\section*{Question}

I am modelling a two-terminal spin valve: an n-type Si channel of length $t$ with a CoFe/MgO tunnel contact at each end. The spin diffusion length $L_N$ of the channel is much larger than $t$, so I expected spin relaxation to drop out. I also expected that any contact resistance well above the channel resistance would give the full magnetoresistance.

My numerical model disagrees. As I raise the contact resistance, $(R_{AP}-R_P)/R_P$ first grows, then stays on a plateau, and then falls back towards zero. Where do the two edges of the plateau come from, how high is the plateau, and which contact resistance should I aim for? I would like a derivation I can follow line by line, and numbers for a channel with $t=$ 100 nm and an electron density of 0.02 nm$^{-3}$.

\section*{Answer}

The plateau lies at $c^2/(1-c^2)$, where $c$ is the spin polarisation of the contact conductance. With $r_N=\rho_N L_N$ and a contact resistance $r_b^*$ (resistance times area, defined below), the plateau is the window
\begin{equation}
r_N\,\frac{t}{L_N}\;\ll\; r_b^*\;\ll\; r_N\,\frac{L_N}{t}.
\label{window}
\end{equation}
At the lower edge the channel dilutes the signal. At the upper edge the spins relax in the channel before they leave through the contacts, even though $t\ll L_N$. The derivation solves the two-current model for both magnetic configurations and then writes the magnetoresistance in a form from which both edges can be read.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The current flows along $z$ through a channel of uniform cross-section, from $z=-t/2$ to $z=t/2$. The contacts cover the two end faces. All resistances are resistance-area products.
\item Transport is linear in the applied voltage. The channel is non-magnetic, so each spin direction carries half of its conductivity $1/\rho_N$.
\item The magnetisations are collinear. The labels $+$ and $-$ refer to one fixed spin axis.
\item Spin is conserved in tunnelling. The contacts are identical and have the spin resistances
\begin{equation}
r_\pm = 2r_b^*(1\mp m_i c),\qquad 0<c<1,
\label{contact}
\end{equation}
where $m_1$ (left) and $m_2$ (right) are $+1$ or $-1$ according to the direction of the magnetisation.
\item Inside each ferromagnet both spins share one voltage, $V_L$ on the left and $V_R$ on the right, and the ferromagnets add no resistance of their own.
\end{enumerate}

For $m_i=1$ the two conductances in \eqref{contact} are $(1\pm c)/[2r_b^*(1-c^2)]$. Their difference divided by their sum is $c$, and their sum is $1/[r_b^*(1-c^2)]$. A contact whose two spin channels are simply connected in parallel therefore has the resistance $(1-c^2)r_b^*$.

Let $V_\pm(z)$ be the electrochemical potential of each spin divided by the electron charge $-e$, and let $J_\pm$ be the charge current densities, positive along $+z$. Define
\begin{equation}
V=\tfrac12(V_++V_-),\quad s=\tfrac12(V_+-V_-),\quad J=J_++J_-,\quad J_s=J_+-J_- .
\end{equation}

\subsection*{2. Equations in the channel}

Ohm's law for each spin is $J_\pm=-(1/2\rho_N)\,dV_\pm/dz$. Its sum and difference are
\begin{equation}
J=-\frac1{\rho_N}\frac{dV}{dz},\qquad J_s=-\frac1{\rho_N}\frac{ds}{dz}.
\label{ohm}
\end{equation}
Charge is conserved, so $J$ is constant. Spin flips drain the spin current at a rate proportional to the splitting $s$, and $L_N$ is defined by
\begin{equation}
\frac{dJ_s}{dz}=-\frac{s}{\rho_N L_N^2}.
\label{relax}
\end{equation}
Inserting \eqref{ohm} gives the diffusion equation
\begin{equation}
\frac{d^2s}{dz^2}=\frac{s}{L_N^2}.
\label{diff}
\end{equation}

\subsection*{3. Conditions at the contacts}

At the left contact $V_L-V_\pm=r_\pm J_\pm$. With $J_\pm=(J\pm J_s)/2$ this reads
\begin{equation}
V_L-V\mp s=r_b^*(1\mp m_1c)(J\pm J_s).
\end{equation}
The product on the right equals $r_b^*[(J-m_1cJ_s)\pm(J_s-m_1cJ)]$. Half the sum and half the difference of the two equations are therefore
\begin{equation}
V_L-V=r_b^*(J-m_1cJ_s),\qquad -s=r_b^*(J_s-m_1cJ)\qquad (z=-t/2).
\label{left}
\end{equation}
At the right contact the current leaves the channel, $V_\pm-V_R=r_\pm J_\pm$, and the same steps give
\begin{equation}
V-V_R=r_b^*(J-m_2cJ_s),\qquad s=r_b^*(J_s-m_2cJ)\qquad (z=t/2).
\label{right}
\end{equation}
By \eqref{ohm}, $V$ drops by $\rho_N tJ$ along the channel. Adding the three drops yields the total resistance
\begin{equation}
R=\frac{V_L-V_R}{J}=\rho_Nt+2r_b^*-\frac{r_b^*c}{J}\left[m_1J_s(-t/2)+m_2J_s(t/2)\right].
\label{total}
\end{equation}
What remains is the spin current at the two ends.

For a given $J$ the solution for $s$ is unique. The difference of two solutions obeys \eqref{diff} and the contact conditions with $J=0$, and for it
\begin{equation}
\int_{-t/2}^{t/2}\left[\left(\frac{ds}{dz}\right)^2+\frac{s^2}{L_N^2}\right]dz=\left[s\frac{ds}{dz}\right]_{-t/2}^{t/2}=-\frac{\rho_N}{r_b^*}\left[s(t/2)^2+s(-t/2)^2\right].
\end{equation}
The left side is not negative and the right side is not positive, so the difference vanishes. It is thus enough to find one solution for each configuration.

\subsection*{4. The two resistances}

Use the dimensionless quantities
\begin{equation}
x=\frac{t}{L_N},\qquad u=\frac{r_b^*}{r_N},\qquad \tau=\tanh\frac x2 .
\end{equation}

\textbf{Parallel, $m_1=m_2=1$.} Try $s=S\sinh(z/L_N)$. Then \eqref{ohm} gives $J_s=-(S/r_N)\cosh(z/L_N)$, which has the same value $j_P$ at both ends. At the right end $s=-r_N\tau j_P$, and \eqref{right} becomes $-r_N\tau j_P=r_b^*(j_P-cJ)$. Since $s$ is odd, \eqref{left} is the same equation. Hence
\begin{equation}
j_P=\frac{u}{u+\tau}\,cJ,\qquad
\frac{R_P}{r_N}=x+2u-\frac{2c^2u^2}{u+\tau}.
\label{RP}
\end{equation}

\textbf{Antiparallel, $m_1=1$, $m_2=-1$.} Try $s=S\cosh(z/L_N)$, so that $J_s=-(S/r_N)\sinh(z/L_N)$. The spin current is $j_A$ at the left end and $-j_A$ at the right end, and $s=r_Nj_A/\tau$ at both. Condition \eqref{left} becomes $-r_Nj_A/\tau=r_b^*(j_A-cJ)$, and \eqref{right} is again the same equation. Both terms in the bracket of \eqref{total} equal $j_A$, so
\begin{equation}
j_A=\frac{u}{u+1/\tau}\,cJ,\qquad
\frac{R_{AP}}{r_N}=x+2u-\frac{2c^2u^2}{u+1/\tau}.
\label{RAP}
\end{equation}

The difference follows by putting the last terms over a common denominator:
\begin{equation}
\frac{R_{AP}-R_P}{r_N}=2c^2u^2\left[\frac1{u+\tau}-\frac{\tau}{1+u\tau}\right]
=\frac{2c^2u^2(1-\tau^2)}{(u+\tau)(1+u\tau)} .
\label{DR}
\end{equation}
It is positive, because $0<\tau<1$.

\subsection*{5. The magnetoresistance and its upper bound}

Let $M=(R_{AP}-R_P)/R_P$ and $M_0=c^2/(1-c^2)$. Multiply \eqref{RP} by $u+\tau$ and collect powers of $u$:
\begin{equation}
\frac{R_P}{r_N}(u+\tau)=(x+2u)(u+\tau)-2c^2u^2=2(1-c^2)u^2+(x+2\tau)u+x\tau .
\end{equation}
Dividing by \eqref{DR} and multiplying by $M_0$ gives
\begin{equation}
\boxed{\;\frac{M_0}{M}=\frac{1+u\tau}{1-\tau^2}\left[1+\frac{x+2\tau}{2(1-c^2)u}+\frac{x\tau}{2(1-c^2)u^2}\right]\;}
\label{Q}
\end{equation}
No approximation has been made beyond the premises. Each of the factors $1+u\tau$, $1/(1-\tau^2)$ and the square bracket exceeds 1. Therefore
\begin{equation}
\frac{R_{AP}-R_P}{R_P}<\frac{c^2}{1-c^2}
\end{equation}
for every channel length and every contact resistance. A large magnetoresistance, for a given $c$, means one close to this bound.

\subsection*{6. Why the window is necessary and sufficient}

Hold $c$ fixed and consider a sequence of devices.

\textbf{Necessary.} Suppose $M\to M_0$. The three factors in \eqref{Q} exceed 1 and their product tends to 1, so each of them tends to 1. From $1/(1-\tau^2)\to1$ follows $\tau\to0$, hence $x\to0$ and $\tau/x\to\tfrac12$. From $1+u\tau\to1$ follows $ux\to0$. From the bracket follows $x/u\to0$.

\textbf{Sufficient.} Suppose $x/u\to0$ and $ux\to0$. The product of the two gives $x^2\to0$. Since $\tau<x/2$,
\begin{equation}
u\tau<\frac{ux}2,\qquad \frac{x+2\tau}{u}<\frac{2x}{u},\qquad \frac{x\tau}{u^2}<\frac{x^2}{2u^2},
\end{equation}
and all three bounds tend to zero. Then every factor in \eqref{Q} tends to 1 and $M\to M_0$.

The two conditions $x\ll u$ and $u\ll1/x$ are the window \eqref{window}. They can hold together when $x\ll1$, that is, when $t\ll L_N$.

\subsection*{7. What happens at each edge}

\textbf{Upper edge.} Take the antiparallel state of a short channel, where $s$ is nearly uniform because $\cosh(z/L_N)\to1$. By \eqref{left} and \eqref{right} the contacts feed the channel with the net spin current $2cJ-2s/r_b^*$: an injection, less a backflow that grows with $s$. By \eqref{relax}, relaxation removes $st/(\rho_NL_N^2)=sx/r_N$. Balancing the two gives
\begin{equation}
s=\frac{r_b^*cJ}{1+ux/2}.
\end{equation}
The channel is a leak of conductance $x/r_N$ beside the two contacts, whose combined spin conductance is $2/r_b^*$. A short channel makes the leak small, but resistive contacts make the competing exit small too. For $ux\gg2$ most of the injected spins relax in the channel, and $s$ levels off at $2cJr_N/x$. By \eqref{DR} the difference $R_{AP}-R_P$ then levels off too, at $4c^2r_N/x$, while by \eqref{RP} $R_P$ keeps growing as $2(1-c^2)r_b^*$. This is why your curve comes down again.

\textbf{Lower edge.} Equation \eqref{RP} shows that the spin current in the parallel state falls below $cJ$ once $r_b^*$ is no longer large compared with $r_N\tau$. At the same time the channel resistance $r_Nx$, which does not depend on the magnetisations, takes a growing share of $R_P$.

The edges can be located by asking where $M=M_0/2$ in the limit $x\to0$.

\begin{itemize}
\item With $w=ux$ fixed, \eqref{Q} tends to $M_0/M=1+w/2$. The value 2 is reached at $w=2$, so the upper half-value point is
\begin{equation}
r_b^*=2\,r_N\frac{L_N}{t}.
\label{high}
\end{equation}
\item With $v=u/x$ fixed, $\tau/x\to\tfrac12$ and \eqref{Q} tends to
\begin{equation}
\frac{M_0}{M}=1+\frac1{(1-c^2)v}+\frac1{4(1-c^2)v^2}.
\label{lowlimit}
\end{equation}
Setting this to 2 gives $4(1-c^2)v^2-4v-1=0$, whose positive root puts the lower half-value point at
\begin{equation}
r_b^*=\frac{1+\sqrt{2-c^2}}{2(1-c^2)}\;r_N\frac{t}{L_N}.
\label{low}
\end{equation}
\end{itemize}
The upper point does not depend on $c$. The lower one moves up without bound as $c\to1$, which is why $c$ was held fixed in section 6.

\subsection*{8. The contact resistance to aim for}

Write $a=(x+2\tau)/[2(1-c^2)]$. Dropping the last, positive term in the bracket of \eqref{Q} gives
\begin{equation}
\frac{M_0}{M}>\frac{(1+u\tau)(1+a/u)}{1-\tau^2}\ge\frac{(1+\sqrt{a\tau})^2}{1-\tau^2}.
\label{bound}
\end{equation}
The second step uses $u\tau+a/u\ge2\sqrt{a\tau}$, with equality at
\begin{equation}
u_0=\sqrt{\frac a\tau}=\sqrt{\frac{x+2\tau}{2(1-c^2)\tau}}\;\longrightarrow\;\sqrt{\frac{2}{1-c^2}}\qquad(x\to0).
\label{u0}
\end{equation}
At $u_0$ the dropped term is $x\tau^2/(x+2\tau)$, which is of second order in $x$. To first order in $x$, then, no contact does better than $r_b^*=u_0r_N$, and there
\begin{equation}
M=\frac{c^2}{1-c^2}\left[1-\sqrt{\frac2{1-c^2}}\;\frac{t}{L_N}+O\!\left(\frac{t^2}{L_N^2}\right)\right].
\label{best}
\end{equation}
The scale of the target is set by $r_N$, a property of the channel material. The channel length sets how wide the plateau is around it.

\subsection*{9. Numbers for your channel}

Take your $t=$ 100 nm and $n=$ 0.02 nm$^{-3}$. For the rest I assume an electron mobility $\mu_n=$ 100 cm$^2$/(V\,s), a spin diffusion length $L_N=$ 2000 nm and a contact polarisation $c=$ 0.5. The results belong to this model of an n-type Si channel with CoFe/MgO contacts; they are not measured properties of the materials. The quantity $r_b^*$ describes everything between the ferromagnet and the channel, so it covers the MgO layer together with any barrier in the Si beneath it.

The resistivity is $\rho_N=1/(en\mu_n)=$ 31.2 $\Omega\,\mu$m, which gives
\begin{itemize}
\item $r_N=\rho_NL_N=$ 62.4 $\Omega\,\mu$m$^2$ and $t/L_N=$ 0.0500;
\item the window from $r_Nt/L_N=$ 3.12 $\Omega\,\mu$m$^2$ to $r_NL_N/t=$ 1250 $\Omega\,\mu$m$^2$;
\item the plateau value $c^2/(1-c^2)=$ 33.3 \%;
\item the target $r_b^*=u_0r_N=$ 102 $\Omega\,\mu$m$^2$ from \eqref{u0}.
\end{itemize}

The full expressions \eqref{RP} and \eqref{RAP} then give the following table. All resistances are in $\Omega\,\mu$m$^2$, and the half-value points are solved from the full expressions.

\begin{center}
\begin{tabular}{lrrrr}
Contact & $r_b^*$ & $R_P$ & $R_{AP}$ & $M$ (\%) \\
\hline
$r_b^*=r_Nt/L_N$ & 3.12 & 8.32 & 9.36 & 12.5 \\
lower half-value point & 4.85 & 11.0 & 12.8 & 16.7 \\
target, $r_b^*=u_0r_N$ & 102 & 157 & 205 & 30.7 \\
$r_b^*=r_NL_N/t$ & 1250 & 1880 & 2290 & 22.1 \\
upper half-value point & 2490 & 3730 & 4350 & 16.7 \\
\end{tabular}
\end{center}

The short-channel formulas \eqref{low} and \eqref{high} put the half-value points at 4.83 and 2500 $\Omega\,\mu$m$^2$, each within two percent of the full solution. At the target contact the magnetoresistance is 30.7 \%, against the bound of 33.3 \% for this $c$.

How does the plateau change when the channel is made shorter? The plot shows $M$ from the full expressions against $r_b^*$ for your channel and for one of 10 nm, with $n$, $\mu_n$, $L_N=$ 2000 nm and $c=$ 0.5 held fixed. In the shorter channel the plateau extends further on both sides and comes closer to the bound $c^2/(1-c^2)$, but $M$ still falls off at low and at high contact resistance.

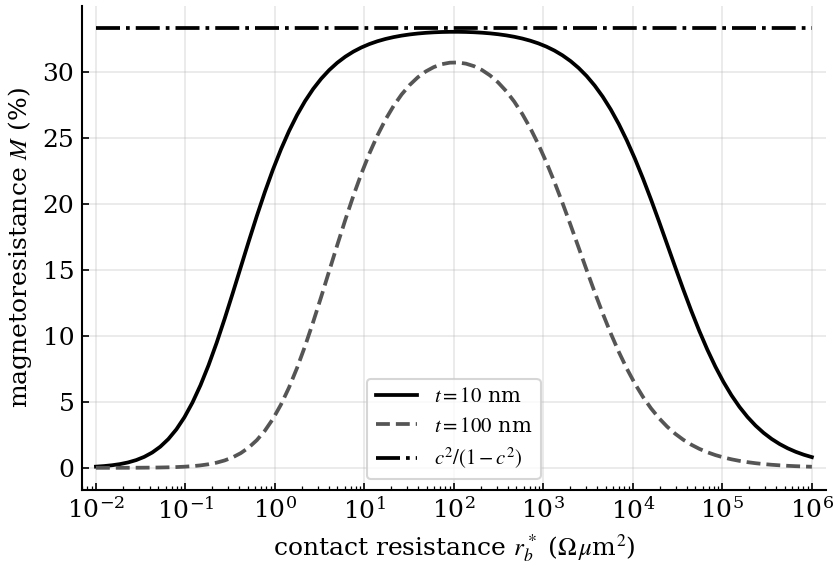

